## The claim and its conventions

**Student:** A complete active space (CAS) function contains many determinants, and each has its own single and double excitations. Why should its first-order correction need no more than eight kinds of functions?

**Lecturer:** Because the Hamiltonian acts on the reference as a whole. Take a finite basis of real orthonormal spatial orbitals $\varphi_p$ in three blocks: $n_I$ inactive orbitals $i,j$, then $n_A$ active orbitals $t,u,v$, then $n_V$ virtual orbitals $a,b$. The indices $p,q,r,s$ run over all three blocks. With $c^\dagger_{p\sigma}$ creating an electron of spin $\sigma$ in orbital $p$, define

$$E_{pq}=\sum_\sigma c^\dagger_{p\sigma}c_{q\sigma},\qquad e_{pq,rs}=E_{pq}E_{rs}-\delta_{qr}E_{ps}. \tag{1}$$

The spin-free electronic Hamiltonian, without the constant nuclear repulsion, is

$$\hat H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\,e_{pq,rs}. \tag{2}$$

Here $h_{pq}$ is the real symmetric one-electron matrix, and $(pq|rs)=(rs|pq)$ is the Coulomb integral between the densities $\varphi_p\varphi_q$ and $\varphi_r\varphi_s$.

The CAS space is spanned by the determinants in which every inactive orbital is doubly occupied, every virtual orbital is empty, and $N_{\rm act}>0$ electrons occupy the active orbitals. Let $P$ project on it, and let $Q=1-P$. The reference $|0\rangle$ is a real normalised vector of this space with $P\hat H|0\rangle=\mathcal E_0|0\rangle$. We call it a CAS self-consistent-field (CASSCF) function when its energy is also stationary under rotations of the orbitals.

**Student:** Then (2) already shows that $\hat H|0\rangle$ is a combination of the vectors $E_{pq}|0\rangle$ and $E_{pq}E_{rs}|0\rangle$. What is left to prove?

**Lecturer:** That a restricted list of them suffices, and that the list splits into orthogonal pieces. Give each determinant two labels: the number $\mu$ of holes in the inactive block and the number $\nu$ of electrons in the virtual block. The CAS space is the sector $(\mu,\nu)=(0,0)$. Define eight classes as the spans of the following functions, with each index running over its block.

| Class | $(\mu,\nu)$ | Functions |
|---|---|---|
| A | $(1,0)$ | $E_{ti}E_{uv}\lvert0\rangle$ |
| B | $(2,0)$ | $E_{ti}E_{uj}\lvert0\rangle$ |
| C | $(0,1)$ | $E_{at}E_{uv}\lvert0\rangle$ |
| D | $(1,1)$ | $E_{ai}E_{tu}\lvert0\rangle$ and $E_{ti}E_{au}\lvert0\rangle$ |
| E | $(2,1)$ | $E_{ti}E_{aj}\lvert0\rangle$ |
| F | $(0,2)$ | $E_{at}E_{bu}\lvert0\rangle$ |
| G | $(1,2)$ | $E_{ai}E_{bt}\lvert0\rangle$ |
| H | $(2,2)$ | $E_{ai}E_{bj}\lvert0\rangle$ |

Their sum is the first-order interacting space $\mathcal S$. Its functions are called internally contracted, because each is an operator applied to the whole of $|0\rangle$ with the reference coefficients held fixed. There are three claims.

1. The vector $Q\hat H|0\rangle$ lies in $\mathcal S$, as does every $QE_{pq}E_{rs}|0\rangle$, and the eight classes are mutually orthogonal.
2. The singles $E_{ti}|0\rangle$, $E_{at}|0\rangle$ and $E_{ai}|0\rangle$ lie in classes A, C and D, respectively.
3. For a CASSCF function, $\langle0|\hat HE_{pq}|0\rangle=0$ when $pq$ is $ti$, $at$ or $ai$. This is the generalised Brillouin theorem.

Both proofs will use one consequence of definition (1). Outside class C, the two inner indices of each tabulated product belong to different blocks, so the product equals the corresponding $e_{pq,rs}$. In class C the two differ by a single:

$$e_{at,uv}=E_{at}E_{uv}-\delta_{tu}E_{av}. \tag{3}$$

## First derivation: the algebra of the generators

**Student:** Your table has no operator that puts an electron into an inactive orbital or takes one out of a virtual orbital. The Hamiltonian has both. Where do they go?

**Lecturer:** They are removed by commutation. The anticommutation rules of the fermion operators give

$$[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}. \tag{4}$$

Combined with (1), this says that $e_{pq,rs}=e_{rs,pq}$. The reference enters through two rules, which state that no electron can be taken from an empty orbital and none can be added to a full one:

$$E_{pa}|0\rangle=0,\qquad E_{ip}|0\rangle=2\delta_{ip}|0\rangle. \tag{5}$$

Call an index pair $pq$ passive if $p$ is inactive or $q$ is virtual. By (5), a passive generator turns $|0\rangle$ into a multiple of itself. The remaining pairs are of the four kinds $tu$, $ti$, $at$ and $ai$, and they form a set $\mathcal N$.

**Student:** Those rules apply to the operator standing next to $|0\rangle$. In $E_{it}E_{ai}|0\rangle$ the right factor makes a hole and the left factor can refill it, so you cannot drop the passive factor.

**Lecturer:** We reduce the product instead of dropping it. The symmetry of $e_{pq,rs}$ lets us put a passive pair on the right, where (1) and (5) give

$$e_{rs,pa}|0\rangle=0,\qquad e_{rs,jq}|0\rangle=\left(2\delta_{jq}E_{rs}-\delta_{sj}E_{rq}\right)|0\rangle. \tag{6}$$

Your example becomes $E_{it}E_{ai}|0\rangle=e_{ai,it}|0\rangle=-E_{at}|0\rangle$. Every product with a passive pair collapses in this way to terms with one generator.

Now sort the two-electron sum in (2). Terms with a virtual $q$ or $s$ vanish by (6). Among the others, terms with both $p$ and $r$ inactive give multiples of $|0\rangle$, which $Q$ removes. Terms in which one of $p$ and $r$ is inactive and the other is not come in two equal sets. That cancels the factor $\frac12$, and by (6) they add up to

$$\sum_{rs\in\mathcal N}\sum_j\left[2(rs|jj)-(rj|js)\right]E_{rs}|0\rangle .$$

In all remaining terms both pairs belong to $\mathcal N$. In the one-electron sum, $Q$ removes the passive pairs. With the inactive Fock matrix

$$f_{pq}=h_{pq}+\sum_j\left[2(pq|jj)-(pj|jq)\right]$$

we therefore obtain

$$Q\hat H|0\rangle=Q\Big[\sum_{pq\in\mathcal N}f_{pq}E_{pq}+\frac12\sum_{pq,rs\in\mathcal N}(pq|rs)\,e_{pq,rs}\Big]|0\rangle. \tag{7}$$

**Student:** Four kinds of pair make ten unordered combinations. You promised eight.

**Lecturer:** Count holes and particles with the operators

$$\hat\mu=2n_I-\sum_iE_{ii},\qquad \hat\nu=\sum_aE_{aa}.$$

Both annihilate $|0\rangle$. By (4), the commutator of either with $E_{pq}$ is a multiple of $E_{pq}$, so each generator shifts $(\mu,\nu)$ by a fixed amount:

$$E_{tu}:(0,0),\qquad E_{ti}:(1,0),\qquad E_{at}:(0,1),\qquad E_{ai}:(1,1).$$

The shifts add in a product. The combination of two active pairs stays in the CAS space, and $Q$ removes it. The other nine have $(\mu,\nu)\ne(0,0)$, so $Q$ leaves them unchanged. Two of the nine share their labels, because $(1,1)+(0,0)=(1,0)+(0,1)$, and these are the two families of class D. The other seven have distinct labels and are the other seven rows of the table.

Thus $\mu$ and $\nu$ each take the values 0, 1 and 2, not both 0, which makes $3\times3-1=8$ classes. Functions from different classes differ in an eigenvalue of the Hermitian operator $\hat\mu$ or $\hat\nu$, so they are orthogonal.

**Student:** Equations (3) and (7) still contain singles, and the table lists none.

**Lecturer:** Every determinant of the reference has $N_{\rm act}$ active electrons, so $\sum_uE_{uu}|0\rangle=N_{\rm act}|0\rangle$. Applying $E_{pq}$ and dividing gives

$$E_{pq}|0\rangle=\frac1{N_{\rm act}}\sum_uE_{pq}E_{uu}|0\rangle. \tag{8}$$

For $pq=ti$, $at$ and $ai$, the right side is a sum of functions from class A, class C and the first family of class D. That proves claim 2, and with (3) and (7) it puts $Q\hat H|0\rangle$ in $\mathcal S$.

An arbitrary product $E_{pq}E_{rs}|0\rangle$ is, by (1), the vector $e_{pq,rs}|0\rangle$ plus a term with one generator. That vector either reduces by (6) or has both pairs in $\mathcal N$. In each case its projection with $Q$ lies in $\mathcal S$, which completes claim 1.

**Student:** Nothing so far has used optimised orbitals.

**Lecturer:** They enter in claim 3. For $pq=ti$, $at$ or $ai$, put $\hat K=E_{pq}-E_{qp}$. The unitary operator $e^{x\hat K}$ rotates the orbitals $p$ and $q$ through the angle $x$. The energy $\mathcal E(x)=\langle0|e^{-x\hat K}\hat He^{x\hat K}|0\rangle$ has the slope

$$\mathcal E'(0)=\langle0|[\hat H,\hat K]|0\rangle=2\langle0|\hat H\hat K|0\rangle=2\langle0|\hat HE_{pq}|0\rangle. \tag{9}$$

The second equality uses $\hat K^\dagger=-\hat K$ and the reality of the matrix elements. The third uses $E_{qp}|0\rangle=0$, which follows from (5) because $qp$ is passive and $q\ne p$. For a CASSCF function the slope is zero, and claim 3 follows.

**Student:** The energy is stationary under rotations of two active orbitals too. Why not conclude that $\langle0|\hat HE_{tu}|0\rangle=0$?

**Lecturer:** Because $ut$ is not passive, so the last step of (9) is unavailable. The vector $E_{tu}|0\rangle$ lies in the CAS space, and the eigenvalue condition gives

$$\langle0|\hat HE_{tu}|0\rangle=\mathcal E_0\langle0|E_{tu}|0\rangle .$$

The right side is symmetric in $t$ and $u$, so the slope vanishes as a difference of two equal numbers. The diagonal elements sum to $N_{\rm act}\mathcal E_0$, so they cannot all vanish unless $\mathcal E_0=0$. That is why claim 3 is restricted to pairs from different blocks.

## Second derivation: deforming the orbitals

**Student:** That proof rests on the commutator (4) from start to finish. Can the classes be found without it?

**Lecturer:** They follow from the way a determinant depends on its columns. Work in electron coordinates. For a real matrix $L$ in orbital space, let $L(m)$ act on electron $m$ by $\varphi_q\to\sum_p\varphi_pL_{pq}$, leaving its spin unchanged, and write

$$\hat L=\sum_mL(m)=\sum_{pq}L_{pq}E_{pq}.$$

In this language $E_{pq}$ replaces $\varphi_q$ by $\varphi_p$ in one place at a time. In the product $E_{pq}E_{rs}$, the terms with both factors on the same electron sum to $\delta_{qr}E_{ps}$. Hence $e_{pq,rs}$ makes two replacements on two different electrons, and their order is immaterial.

For a real matrix $g$, let $\Psi(g)$ be the determinant expansion of $|0\rangle$ with its coefficients unchanged and with every $\varphi_q$ replaced by $\sum_p\varphi_pg_{pq}$, for both spins. The new orbitals need not be orthonormal. Then $\Psi(g)=\prod_mg(m)|0\rangle$, and since operators on different electrons commute,

$$\Psi(e^{xL})=e^{x\hat L}|0\rangle. \tag{10}$$

**Student:** Changing the orbitals is a one-electron operation. It cannot reproduce the electron repulsion.

**Lecturer:** Its second derivative can. Regard $(pq|rs)$ as a real symmetric matrix with row index $pq$ and column index $rs$. The spectral theorem gives real eigenvalues $\lambda_\gamma$ and real eigenvectors $L^\gamma$ with

$$(pq|rs)=\sum_\gamma\lambda_\gamma L^\gamma_{pq}L^\gamma_{rs}.$$

Absorb the last term of $e_{pq,rs}$ into the matrix $k_{pq}=h_{pq}-\frac12\sum_r(pr|rq)$. Then (2) becomes $\hat H=\hat k+\frac12\sum_\gamma\lambda_\gamma(\hat L^\gamma)^2$, and (10) gives

$$\hat H|0\rangle=\frac{d}{dx}\Psi(e^{xk})\Big|_{x=0}+\frac12\sum_\gamma\lambda_\gamma\frac{d^2}{dx^2}\Psi(e^{xL^\gamma})\Big|_{x=0}. \tag{11}$$

It is therefore enough to find which vectors occur in $\Psi(g(x))$ through second order in $x$, for any smooth curve of matrices with $g(0)=1$.

**Student:** The matrix $g$ has nine blocks, and a second-order expansion would mix all of them.

**Lecturer:** Five can be eliminated first. Write $g_{IA}$ for the block with inactive rows and active columns, and name the other blocks likewise. The columns of $g$ are the new orbitals.

The virtual columns occur in no determinant of the reference, which disposes of three blocks. Next, every determinant contains all the inactive columns for both spins. Multiplying those columns from the right by $g_{II}^{-1}$ therefore divides it by $\det g_{II}$ once for each spin. The inverse exists near $x=0$, because $g_{II}(0)=1$. Finally, subtract from each active column the combination of new inactive columns that cancels its inactive components. Such a subtraction leaves every determinant unchanged.

The orbitals are now

$$\varphi_i'=\varphi_i+\sum_t\varphi_tX_{ti}+\sum_a\varphi_aY_{ai},\qquad \varphi_t'=\varphi_t+\sum_u\varphi_uW_{ut}+\sum_a\varphi_aZ_{at},$$

where

$$X=g_{AI}g_{II}^{-1},\quad Y=g_{VI}g_{II}^{-1},\quad W=g_{AA}-1-Xg_{IA},\quad Z=g_{VA}-Yg_{IA}.$$

With the blocks ordered as inactive, active, virtual, we have shown that

$$\Psi(g)=(\det g_{II})^2\,\Psi(1+M),\qquad M=\begin{pmatrix}0&0&0\\X&W&0\\Y&Z&0\end{pmatrix}. \tag{12}$$

A determinant is linear in each column, so we can expand by the number of columns replaced:

$$\Psi(1+M)=|0\rangle+\sum_{pq}M_{pq}E_{pq}|0\rangle+\frac12\sum_{pqrs}M_{pq}M_{rs}\,e_{pq,rs}|0\rangle+O(M^3). \tag{13}$$

**Student:** You have truncated a series. Does that make the conclusion an approximation?

**Lecturer:** No. The matrix $M$ vanishes at $x=0$, so the cubic and higher terms contribute nothing to the two derivatives in (11). The scalar prefactor in (12) and the $x^2$ part of $M$ change the weights of the vectors displayed in (13), but they add no new vectors.

Now read off the labels. An $X$ replacement takes an inactive orbital out, a $Z$ replacement puts a virtual orbital in, a $Y$ replacement does both, and a $W$ replacement does neither. The terms in $W$ and $WW$ stay in the CAS space. The terms linear in $X$, $Z$ and $Y$ are the three kinds of single. The other quadratic terms are

$$XW\to\mathrm A,\qquad XX\to\mathrm B,\qquad ZW\to\mathrm C,\qquad YW,\ XZ\to\mathrm D,$$

$$XY\to\mathrm E,\qquad ZZ\to\mathrm F,\qquad YZ\to\mathrm G,\qquad YY\to\mathrm H,$$

where the $ZW$ term includes the single of (3). Determinants with different $(\mu,\nu)$ have different occupations of the original orthonormal orbitals, so the classes are orthogonal.

**Student:** You still need the singles, and borrowing (8) would tie this proof to the first.

**Lecturer:** Count replacements instead. The operator $\sum_ue_{pq,uu}$ replaces $\varphi_q$ by $\varphi_p$ and also replaces one untouched active column by itself. It thus produces each singly replaced determinant once for every untouched active column. There are $N_{\rm act}$ such columns if $q$ is inactive, and $N_{\rm act}-1$ if $q$ is active. For $p=t$ or $a$,

$$\sum_ue_{pi,uu}|0\rangle=N_{\rm act}E_{pi}|0\rangle,\qquad \sum_ue_{at,uu}|0\rangle=(N_{\rm act}-1)E_{at}|0\rangle. \tag{14}$$

By (3), the second relation reads $\sum_uE_{at}E_{uu}|0\rangle=N_{\rm act}E_{at}|0\rangle$. Each single therefore belongs to its class, which is claim 2. It follows that $Q$ maps both derivatives in (11) into $\mathcal S$, and so $Q\hat H|0\rangle$ lies in $\mathcal S$.

The curve was arbitrary, so $Q\hat L|0\rangle$ and $Q\hat L^2|0\rangle$ lie in $\mathcal S$ for every $L$. Choose $\hat L=E_{pq}+E_{rs}$ and subtract the squares of the two separate generators. What remains is $2e_{pq,rs}$ plus one-electron terms. Hence every $QE_{pq}E_{rs}|0\rangle$ lies in $\mathcal S$, which completes claim 1.

**Student:** For claim 3 you have a difficulty. Your deformed orbitals are not orthonormal, and the CASSCF condition refers to orthonormal ones.

**Lecturer:** Take the deformation $\varphi_q\to\varphi_q+x\varphi_p$ with $pq=ti$, $at$ or $ai$. Orthonormalise the resulting orbitals by the Gram–Schmidt procedure, in the order inactive, active, virtual. Mixing inactive orbitals among themselves rescales the function. Adding inactive orbitals to active ones leaves it unchanged. Mixing active orbitals among themselves changes its coefficients within the CAS space.

So the deformed function $\Psi$, once normalised, is a CAS function of orthonormal orbitals. It depends smoothly on $x$ and equals $|0\rangle$ at $x=0$. The CASSCF energy is stationary in orbitals and coefficients together, so it is stationary along this curve.

By (13), $\Psi=|0\rangle+xE_{pq}|0\rangle+O(x^2)$. The single has $(\mu,\nu)\ne(0,0)$ and is orthogonal to $|0\rangle$, so the norm has no term linear in $x$. Therefore

$$\frac{\langle\Psi|\hat H|\Psi\rangle}{\langle\Psi|\Psi\rangle}=\mathcal E_0+2x\langle0|\hat HE_{pq}|0\rangle+O(x^2). \tag{15}$$

The linear term must vanish, and that is claim 3.

## Class dimensions for N₂

**Student:** Eight classes can still hold a great many functions. How many are there for the nitrogen molecule?

**Lecturer:** Take N₂ with 14 electrons and a singlet CAS(6,6) reference, meaning six electrons in six active orbitals. The given basis is cc-pVTZ, with 4 s, 3 p, 2 d and 1 f shells on each atom and $2\ell+1$ functions in a shell of angular momentum $\ell$. That makes 30 functions per atom and 60 orbitals, of which 4 are inactive, 6 active and 50 virtual. We allow holes in all inactive orbitals and make no use of spatial symmetry.

A product of two generators of different kinds gives one function for each choice of indices. In classes B, F and H the two factors are of the same kind and commute, so $d$ generators give $T(d)=d(d+1)/2$ products.

**Student:** That counts labels. It does not count independent vectors.

**Lecturer:** It gives an upper bound on each dimension, and spin gives a second one. The generators commute with the total spin, so each class lies among the singlets of its sector $(\mu,\nu)$. Let $\mu'$ of the missing inactive electrons and $\nu'$ of the virtual electrons have spin $\alpha$. The number of determinants in the sector with spin projection $M_S$ is

$$\Omega(M_S)=\sum_{\mu'=0}^{\mu}\sum_{\nu'=0}^{\nu}\binom{n_I}{\mu'}\binom{n_I}{\mu-\mu'}\binom{n_V}{\nu'}\binom{n_V}{\nu-\nu'}\binom{n_A}{N_\alpha}\binom{n_A}{N_\beta}, \tag{16}$$

where the active block holds $N_\alpha=N_{\rm act}/2+M_S+\mu'-\nu'$ electrons of spin $\alpha$ and $N_\beta=N_{\rm act}+\mu-\nu-N_\alpha$ of spin $\beta$. A multiplet with $S\ge1$ contributes one state to each of $\Omega(0)$ and $\Omega(1)$, while a singlet contributes to $\Omega(0)$ alone. The number of singlets is thus $\Omega(0)-\Omega(1)$. For the CAS space it is 175, and for the eight classes we get the following.

| Class | Count formula | Products | Singlets in the sector |
|---|---|---|---|
| A | $n_In_A^3$ | 864 | 840 |
| B | $T(n_In_A)$ | 300 | 1680 |
| C | $n_Vn_A^3$ | 10800 | 10500 |
| D | $2n_In_Vn_A^2$ | 14400 | 72800 |
| E | $n_I^2n_An_V$ | 4800 | 193200 |
| F | $T(n_An_V)$ | 45150 | 262500 |
| G | $n_In_An_V^2$ | 60000 | 2.51 × 10⁶ |
| H | $T(n_In_V)$ | 20100 | 8.92 × 10⁶ |
| Total | | 156414 | 1.20 × 10⁷ |

The total can be counted another way. The set $\mathcal N$ has $d=(n_I+n_A)(n_A+n_V)$ members, here 560. Removing the purely active combinations from all unordered ones leaves $T(d)-T(n_A^2)$, which is again 156414.

**Student:** In A and C you have more products than there are singlets to span.

**Lecturer:** So those products are linearly dependent for every singlet reference, with at least 24 relations in A and 300 in C. Taking the smaller bound in each row shows that $\mathcal S$ has dimension at most 156090. The eight sectors together hold 76.7 times that many singlets.

The dimension of a class is the rank of its overlap matrix, which can depend on the reference coefficients. For example, if the active orbital $t$ is empty in every determinant of $|0\rangle$, then $E_{at}E_{bu}|0\rangle=0$.

In class H the count equals the dimension. The function $E_{ai}E_{bj}|0\rangle$ has a nonzero component in which an $\alpha$ electron has moved from $i$ to $a$ and a $\beta$ electron from $j$ to $b$. No other product of the class has that component, so all 20100 are independent.

The gap between the number of singlets in the eight sectors and our bound on the dimension of $\mathcal S$ widens quickly as virtual orbitals are made active. The plot shows both against $n_A$, with the curves drawn through the whole-number values, for a fixed 6 active electrons, 4 inactive orbitals and 60 orbitals in all. The contrast is sharp in class H, whose dimension $T(n_In_V)$ falls slightly while the number of singlets in its sector grows by orders of magnitude.

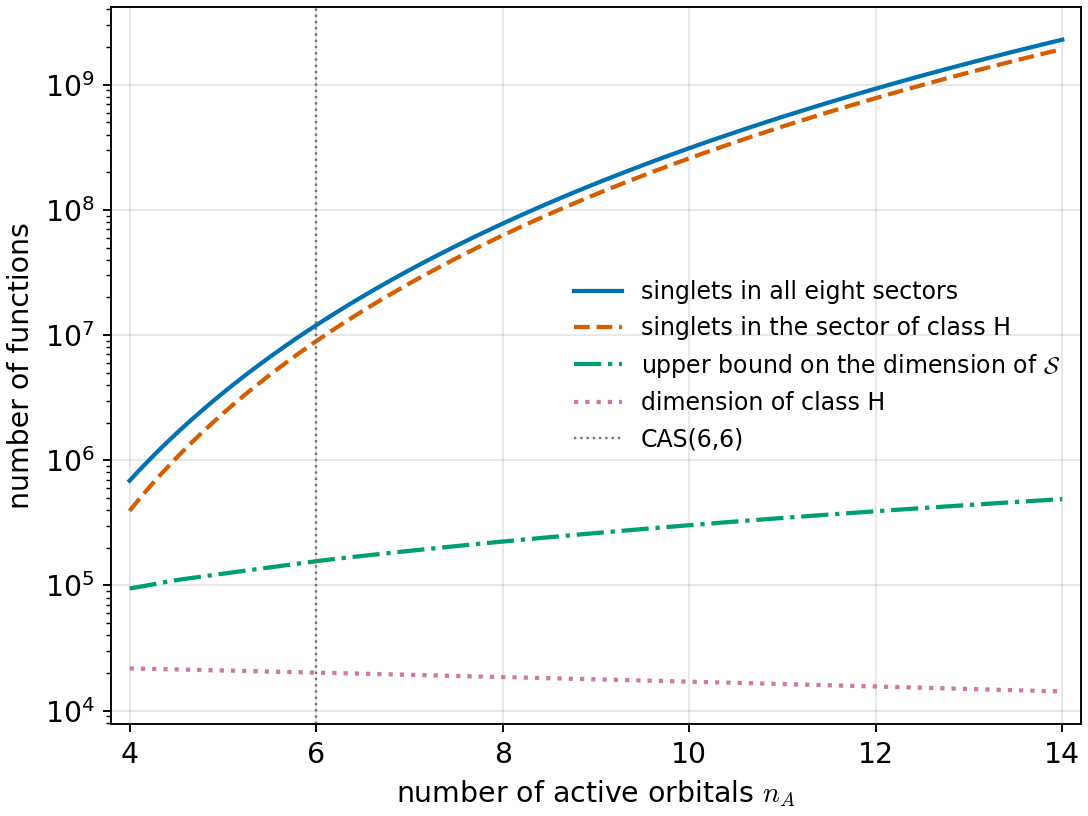

## What each route assumes

**Student:** The two proofs agree, but they could share a hidden premise. Which premises are common to both?

**Lecturer:** Both use a finite orthonormal basis and a spin-free Hamiltonian with at most two-electron terms. The two-electron form is what limits $\mu$ and $\nu$ to 2. Both need full inactive orbitals and empty virtual orbitals in every determinant of the reference. Both divide by $N_{\rm act}$, in (8) and after (14); with no active electrons the singles have to be listed separately.

Neither proof of claims 1 and 2 uses the eigenvalue condition or the optimisation of the orbitals. Those claims hold for any vector of the CAS space. The singlet condition entered in the counting and in neither derivation.

**Student:** And where do the premises differ?

**Lecturer:** The first route uses the commutator (4) and the two rules (5), and it never expands the reference in determinants. It uses the symmetry $(pq|rs)=(rs|pq)$ to collect terms, and it delivers the coefficients in (7). For claim 3 it needs real matrix elements and stationarity under the one rotation concerned, with the reference coefficients held fixed.

The second route uses the linearity and antisymmetry of determinants in their columns, with the same spatial orbitals for both spins. It needs a real symmetric matrix of integrals for the spectral theorem, but places no condition on the signs of the $\lambda_\gamma$. It needs $g_{II}$ to be invertible near $x=0$, which continuity guarantees. For claim 3 it uses real functions and stationarity in orbitals and coefficients together.

**Student:** All of this concerns $\hat H|0\rangle$. Does the first-order wavefunction itself lie in $\mathcal S$?

**Lecturer:** That takes further premises, on the zeroth-order Hamiltonian. Let $\hat H_0$ be Hermitian with $\hat H_0|0\rangle=\varepsilon|0\rangle$. Let it map $\mathcal S$ into itself, and let $\hat H_0-\varepsilon$ be invertible on the orthogonal complement of $|0\rangle$. With $\langle0|1\rangle=0$, the first-order Rayleigh–Schrödinger equation is

$$(\hat H_0-\varepsilon)|1\rangle=-(\hat H-\mathcal E_0)|0\rangle=-Q\hat H|0\rangle. \tag{17}$$

The last equality uses the eigenvalue condition $P\hat H|0\rangle=\mathcal E_0|0\rangle$. The right side lies in $\mathcal S$, and $\hat H_0-\varepsilon$ maps this finite-dimensional space one-to-one onto itself. The unique solution $|1\rangle$ therefore lies in $\mathcal S$.

**Student:** Then with CASSCF orbitals I can delete the singles, since they do not couple to the reference.

**Lecturer:** Claim 3 makes the singles orthogonal to the right side of (17). The solution is obtained by applying the inverse of $\hat H_0-\varepsilon$, and none of our premises prevents that inverse from mixing the singles with the rest of $\mathcal S$. Your deletion is justified if $\hat H_0$ also maps the span of the singles into itself. Being Hermitian, it then preserves their orthogonal complement in $\mathcal S$ as well, and $|1\rangle$ is orthogonal to every single.